**Photoemission delay from H⁻: the assumption that the laser leaves the residual atom unpolarised**

**Conventions**

Atomic units are used unless another unit is named. The electron has charge −1, final kinetic energy E and momentum k = √(2E). It leaves along the laser polarisation. The laser has vector potential A(t) = A₀ cos ωt, field F = −dA/dt and period T = 2π/ω. An ultraviolet pulse, short compared with T, releases the electron at time t₀. To first order in A₀ the laser changes the final energy by ΔE(t₀). The streaking delay t_S is defined by ΔE ∝ −kA(t₀ + t_S), so a positive t_S is a delay. γ is Euler's constant, and Ci(x) = −∫ₓ^∞ (cos u/u) du.

**Statement**

For a residual of charge Z that the laser does not polarise,

t_S = t_EWS + t_CLC,
t_EWS = dη/dE,
t_CLC = (Z/k³) [1 + γ + ln(π/2) − ln(ET)].

Here η is the phase of the dipole amplitude. The constant part of the bracket is 2.03.

In H⁻ detachment the residual is a neutral atom, so Z = 0, t_CLC = 0 and t_S = t_EWS.

The assumption examined here is that the laser acts on the departing electron alone. If the laser also polarises the atom, whose polarisability is α, the delay becomes t_S = t_EWS + t_pol, with

t_pol = (αω²/k³) [sin x/x − Ci(x)],  x = ωR/k.

R is the radius beyond which the atom is treated as a point dipole; inside R this coupling is set to zero. As x → 0 the bracket approaches 1 − γ − ln x. The prefactor has the form of the Coulomb one, with αω² in place of Z.

**Where the assumption enters**

Let the energy of the outgoing electron be H = p²/2 + V(r) + F(t)D(r). For a laser that acts on the electron alone, D = r. This is the place of the assumption.

Now let the atom respond with its static polarisability. The electron at distance r produces a field 1/r² at the atom, directed towards the electron. The polarisation energy is therefore

−(α/2)(F + 1/r²)² = −αF²/2 − αF/r² − α/(2r⁴).

The first term is of second order in F. The last is a static potential, and its effect on the dipole phase belongs to t_EWS. The cross term is new, and it changes the coupling to

D = r − α/r² for r > R,  D = r for r < R.

**Proof**

*Step 1: a rule for the delay.* Along the path dH/dt = F′(t)D. The electron starts at r = 0, where D = 0, and the laser is later switched off slowly. With s = t − t₀ and the laser-free path r(s), the first-order energy change is

ΔE = A₀ω² ∫₀^∞ D cos[ω(t₀ + s)] ds,

where a factor e^(−εs) with ε → 0 is understood. The path D = ks gives −kA₀ cos ωt₀, which is −kA(t₀). A small delay adds kA₀ωt_S sin ωt₀. Comparing the sin ωt₀ terms gives, to first order in the delay,

t_S = −(ω/k) ∫₀^∞ D sin(ωs) ds.

*Step 2: the unpolarised residual.* The emitted wave has the phase kr + (Z/k) ln(2kr) + η − Es, up to a constant. Setting its derivative with respect to E to zero gives

s = r/k + t_EWS + (Z/k³)[1 − ln(2kr)].

This asymptotic path is used from release onwards. With r replaced by ks inside the logarithm,

r = k(s − t_EWS) − (Z/k²)[1 − ln(2k²s)].

The integrals needed, in the limit ε → 0, are

∫₀^∞ s sin(ωs) ds = 0,
∫₀^∞ sin(ωs) ds = 1/ω,
∫₀^∞ ln s sin(ωs) ds = −(γ + ln ω)/ω.

Step 1 then yields

t_S = t_EWS + (Z/k³)[1 + γ − ln(2k²/ω)].

Since 2k²/ω = (2/π)ET, this is the stated sum. For Z = 0 the second term vanishes.

*Step 3: the polarised atom.* Put D = −α/r² for r > R into the rule of Step 1. On the path r = ks, which drops products of α and t_EWS,

t_pol = (αω/k³) ∫ sin(ωs)/s² ds, taken from s = R/k to ∞.

With u = ωs this becomes (αω²/k³) ∫ₓ^∞ (sin u/u²) du. Integration by parts gives sin x/x − Ci(x) for the last integral, which proves the result.

*Step 4: the polarisability of the atom.* Let ψ₀ be the 1s state of hydrogen, with energy E₀ and Hamiltonian H₀. The function z(1 + r/2)ψ₀ satisfies

(H₀ − E₀) z(1 + r/2)ψ₀ = zψ₀.

The second-order energy in a static field F is therefore −F²⟨z²(1 + r/2)⟩. Equating it to −αF²/2 gives

α = 2⟨z²(1 + r/2)⟩ = 9/2.

**Size in H⁻ detachment**

Take a laser wavelength of 800 nm, for which ω = 0.0570. With α = 9/2, the quantity that stands in place of Z is αω² = 0.0146. The radius R = 4 a₀ is an assumed model parameter, and the table also gives the result for twice this radius. The last column is t_CLC for a residual with Z = 1 at the same energy and wavelength. All delays are in attoseconds.

| E (eV) | t_pol, R = 4 a₀ | t_pol, R = 8 a₀ | t_CLC, Z = 1 |
|---|---|---|---|
| 5 | 2.24 | 1.20 | −106 |
| 10 | 0.983 | 0.604 | −64.2 |
| 20 | 0.416 | 0.280 | −32.1 |

At these energies t_pol is positive, whereas the Coulomb term for Z = 1 is negative. In magnitude t_pol is less than one twentieth of that Coulomb term. It falls as E rises through the three values, and doubling R reduces it.

Both curves of t_pol lie more than a factor of ten below the Coulomb curve over the whole range from 5 to 20 eV. Plotted on a logarithmic scale against E are t_pol for R = 4 a₀ and R = 8 a₀, with α = 9/2, and −t_CLC for Z = 1, all at a laser wavelength of 800 nm.

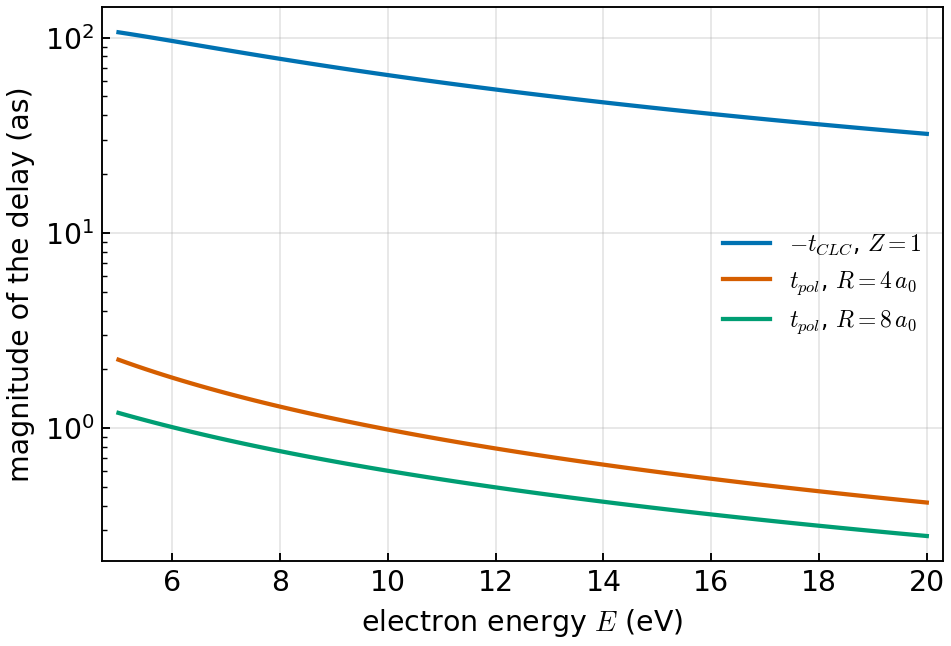

Within this model, setting t_CLC = 0 for H⁻ thus leaves a laser-induced delay of 0.983 as at 10 eV. To extract t_EWS from a streaking delay under the same premises, t_pol has to be subtracted.

**Range of validity**

The correction holds to first order in the laser field and in α, for emission along the polarisation axis, with the atom left in 1s and responding statically. The path is the asymptotic one, and the coupling inside R is omitted. The numbers carry the dependence on the assumed R shown in the table.